Dear colleague,

Suppose that current in a disordered Pd–Au alloy is carried by s electrons, and that what stops them is scattering into d states. The residual resistivity, its electronic temperature dependence and the diffusion thermopower then all follow from one function, the d density of states near the Fermi energy. Here is the derivation, with every premise stated, followed by numbers for a model alloy whose d band is gradually filled by Au.

1. PREMISES AND CONVENTIONS

The elementary charge is e > 0, so an electron carries −e. E is the band energy of an electron, excluding its electrostatic energy. μ is the chemical potential on the same scale, and E_F is its value at T = 0. The Au fraction is x. N_d(E) is the d density of states per atom, per unit energy and for one spin direction. A prime means d/dE.

(a) Pd and Au atoms occupy the sites of a cubic lattice at random and independently. The averaged crystal has inversion symmetry and well-defined Bloch states.

(b) The s electrons carry the whole current; the current of the d electrons is set to zero.

(c) Static disorder is the only scatterer. It is weak enough for the golden rule, conserves spin, and takes s electrons into d states; s–s transitions are omitted.

(d) The squared s–d matrix element has one value, |w|², for all pairs of states.

(e) Near E_F the s-band factors in the conductivity do not depend on energy, and the total density of states is replaced by its d part when electrons are counted.

(f) N_d is smooth and nonzero around E_F, and k_BT is small compared with the energy over which it changes.

2. THE SCATTERING RATE

Let c_i = 1 if site i holds Au and c_i = 0 if it holds Pd. The average of c_i is x. With w(r) the difference between the Au and Pd atomic potentials, the departure from the average crystal is

U(r) = Σ_i (c_i − x) w(r − R_i).

Bloch's theorem gives each site the phase exp[i(k − k′)·R_i]. For states normalised over N_a sites, therefore,

⟨d k′|U|s k⟩ = (w/N_a) Σ_i (c_i − x) exp[i(k − k′)·R_i],

where w without an argument is the single-site matrix element, multiplied by N_a to remove the normalisation.

Now square and average over the arrangements of atoms. Two different sites are independent and each c_i − x has zero mean, so the cross terms vanish. Each of the N_a remaining terms gives

⟨(c_i − x)²⟩ = x(1 − x)² + (1 − x)x² = x(1 − x).

Hence ⟨|U_ds|²⟩ = x(1 − x)|w|²/N_a. For one spin direction there are N_a N_d(E) final states per unit energy, and the golden rule gives

1/τ(E) = (2π/ħ) x(1 − x) |w|² N_d(E).     (1)

This τ is also the relaxation time of the current. To see this, write the s distribution as f₀ + g, where f₀ is the Fermi function, and the d distribution as f₀ + g_d. For elastic transitions the exclusion factors cancel, since f′(1 − f) − f(1 − f′) = f′ − f, where f′ here denotes the occupation of the other state. The collision term is therefore −g/τ plus a return term proportional to the sum of g_d over the d states of the same energy. A field or temperature gradient drives a deviation odd in k, and inversion symmetry preserves that parity. The sum of an odd g_d is zero, so the return term vanishes.

3. CURRENT IN A FIELD AND A TEMPERATURE GRADIENT

Let φ be the electrostatic potential. A voltmeter responds to the electrochemical field

F = −∇φ + ∇μ/e.

In the steady state the linearised Boltzmann equation for an s electron of velocity v gives

g = −τ(E) (−∂f₀/∂E) v·[eF + ((E − μ)/T) ∇T].

The term with ∇T arises because f₀ depends on position through both μ and T. Multiply by −ev and sum over the s states. Cubic symmetry replaces v_x² by v²/3, and

j = ∫ dE (−∂f₀/∂E) σ(E) [F + ((E − μ)/(eT)) ∇T],     (2)

σ(E) = e² N_s v² τ(E)/3.

Here N_s is the s density of states per volume for both spins, and v² is averaged over the surface of energy E. Inserting (1),

σ(E) = K/[x(1 − x) N_d(E)],   K = ħe²N_s v²/(6π|w|²).     (3)

By premise (e), K is constant near E_F. The conductivity function then varies as the inverse of the d density of states.

At T = 0 the factor −∂f₀/∂E selects E = E_F, and

ρ₀ = x(1 − x) N_d(E_F)/K.     (4)

If K does not vary with composition either, the composition dependence of ρ₀ is that of x(1 − x)N_d(E_F). Note that N_d(E_F) itself changes with x.

4. THE THERMAL AVERAGE

Put z = (E − μ)/(k_BT). The thermal window becomes 1/[4 cosh²(z/2)] in z. It is even, its integral is 1, and its second moment is π²/3. Expanding a smooth function Φ(E) about μ and integrating term by term gives the Sommerfeld expansion

∫ dE (−∂f₀/∂E) Φ(E) = Φ(μ) + (π²/6)(k_BT)² Φ″(μ) + …     (5)

The linear term has dropped out by parity. The omitted terms start at order T⁴.

5. THE CHEMICAL POTENTIAL MOVES

The electron number is fixed, so μ must shift with temperature. Let G(E) be the integral of N_d up to E, so that G′ = N_d. Integrating the electron number by parts turns it into the average of G over the thermal window. Equation (5) then requires

G(μ) + (π²/6)(k_BT)² N_d′(μ) = G(E_F).

To order T², G(μ) − G(E_F) = N_d(E_F)(μ − E_F), and therefore

μ − E_F = −(π²/6)(k_BT)² N_d′/N_d.     (6)

From here on N_d and its derivatives are taken at E_F unless an argument is shown.

6. RESISTIVITY AT FINITE TEMPERATURE

With ∇T = 0, equations (2) and (5) give the conductivity as σ(μ) + (π²/6)(k_BT)² σ″(μ). Since σ(E) is proportional to 1/N_d(E),

σ′/σ = −N_d′/N_d,
σ″/σ = 2(N_d′/N_d)² − N_d″/N_d.

There are two contributions of order T². The width of the thermal window gives

(π²/6)(k_BT)² [2(N_d′/N_d)² − N_d″/N_d].

The shift (6) gives (σ′/σ)(μ − E_F), which is

(π²/6)(k_BT)² (N_d′/N_d)².

This second contribution is positive whichever way the density of states slopes. Adding the two and taking the reciprocal to order T²,

ρ(T) = ρ₀ {1 − (π²k_B²T²/6) [3(N_d′/N_d)² − N_d″/N_d]}.     (7)

Of the coefficient 3, two parts come from the thermal window and one from conservation of electron number.

7. THERMOPOWER

Define S by F = S∇T when no current flows. Setting j = 0 in (2),

S = −(1/(eT)) ∫ dE (−∂f₀/∂E)(E − μ)σ(E) / ∫ dE (−∂f₀/∂E)σ(E).     (8)

In the numerator the constant part of σ(E) drops out by parity, and the linear part gives (π²/3)(k_BT)² σ′(μ). In the denominator σ(μ) suffices at leading order. Replacing μ by E_F changes S at order T³, so to first order in T

S = −(π²k_B²T/(3e)) d ln σ/dE = +(π²k_B²T/(3e)) d ln N_d/dE,     (9)

evaluated at E_F. The plus sign comes from two minus signs: the charge of the electron and the inverse relation between σ(E) and N_d(E). Where the d density of states falls with energy, S is negative.

8. A d BAND CLOSE TO FILLING

For your composition series we need a shape for N_d. Take a band with its top at E_t and, in the unfilled part and around E_F,

N_d(E) = A √(E_t − E),   Δ = E_t − E_F.

Differentiation at E_F gives

N_d′/N_d = −1/(2Δ),   N_d″/N_d = −1/(4Δ²).

The bracket in (7) is 3/(4Δ²) + 1/(4Δ²) = 1/Δ². Thus

ρ(T) = ρ₀ [1 − (π²/6)(k_BT/Δ)²],     (10)
S = −(π²/6)(k_B/e)(k_BT/Δ).     (11)

Next we connect Δ with composition. Counting both spins, the number of d holes per atom is

p = 2 ∫₀^Δ A √y dy = A (4/3) Δ^(3/2).

Let the band be rigid, meaning that A and E_t do not depend on x. Let each Au atom that replaces a Pd atom add one electron, which enters the d band in accordance with premise (e). If the model has p₀ holes per atom and Δ = Δ₀ at x = 0, then p = p₀ − x and

Δ(x) = Δ₀ (1 − x/p₀)^(2/3).     (12)

Since N_d(E_F) is proportional to √Δ, equation (4) with constant K becomes

ρ₀(x) ∝ x(1 − x)(1 − x/p₀)^(1/3).     (13)

For 0 < p₀ < 1 this expression vanishes at x = 0 and x = p₀ and is positive between them. Setting its logarithmic derivative to zero,

1/x − 1/(1 − x) − 1/[3(p₀ − x)] = 0,

and clearing the denominators gives

7x² − (4 + 6p₀)x + 3p₀ = 0.

The left side is positive at x = 0 and equals p₀² − p₀ < 0 at x = p₀. One root therefore lies between these points, and it is the smaller one:

x_max = {2 + 3p₀ − √[(2 + 3p₀)² − 7(3p₀)]}/7.     (14)

Equations (10) and (11) require k_BT ≪ Δ. They therefore describe the approach to the filled band and stop short of x = p₀, where Δ vanishes.

9. NUMBERS FOR A MODEL Pd–Au SERIES

I assume p₀ = 0.6 holes per atom and Δ₀ = 0.4 eV. These are parameters of the model, so the results below belong to the model. Take T = 100 K, for which k_BT = 8.62 meV.

Equation (14) places the maximum of ρ₀ at x_max = 0.349. The factor x(1 − x) by itself would peak at x = 1/2; the falling d density of states moves the peak toward Pd. Let ρ_max be the value of ρ₀ at x_max. Equations (10) to (13) then give:

x | p | Δ (meV) | ρ₀/ρ_max | ρ(T)/ρ₀ | S (µV/K)
0.1 | 0.5 | 354 | 0.498 | 0.9990 | −3.45
0.2 | 0.4 | 305 | 0.823 | 0.9987 | −4.00
0.3 | 0.3 | 252 | 0.981 | 0.9981 | −4.85
0.4 | 0.2 | 192 | 0.979 | 0.9967 | −6.35

The last row is the most demanding for the expansion, because its k_BT/Δ = 0.0448 is the largest in the table. I therefore evaluated the integrals in (2) and (8) numerically for that row, without expanding σ(E). The chemical potential came from (6), and the energies ran from 0.1Δ to 1.9Δ below the band top. The result is S = −6.46 µV/K and ρ(T)/ρ₀ = 0.9966, to be compared with −6.35 µV/K and 0.9967 in the table.

Between the first and last rows |S| grows by a factor of 1.84, which is the factor by which Δ shrinks. The resistivity ρ₀ instead passes through a maximum. In your series, then, this model has a distinct signature: as Au fills the d band beyond x_max, the residual resistivity falls while the thermopower becomes more negative.

Equations (11) to (13), which turn the filling of the d band into S and ρ₀, are plotted here against x for p₀ = 0.6, Δ₀ = 0.4 eV and T = 100 K, each quantity divided by its value at x_max. Up to x_max the resistivity and the magnitude of the thermopower rise together; beyond it the resistivity turns down while the negative thermopower keeps growing in magnitude, ever more steeply.

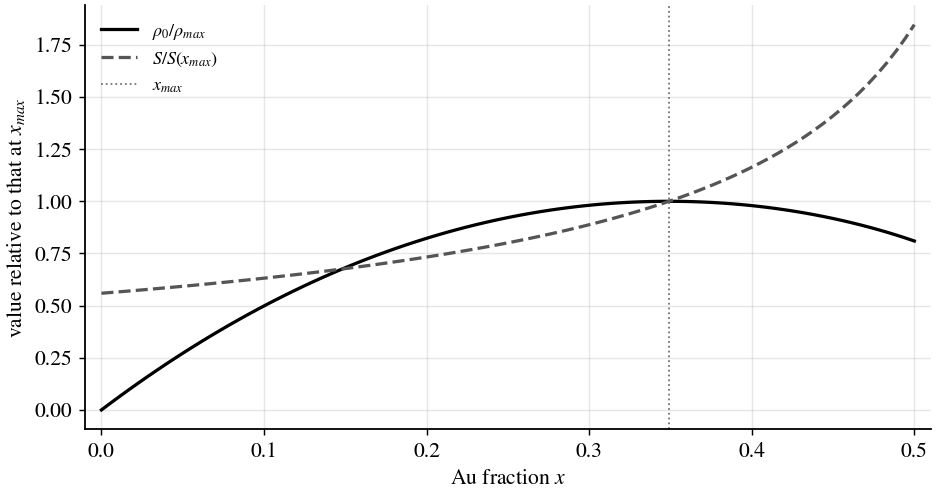

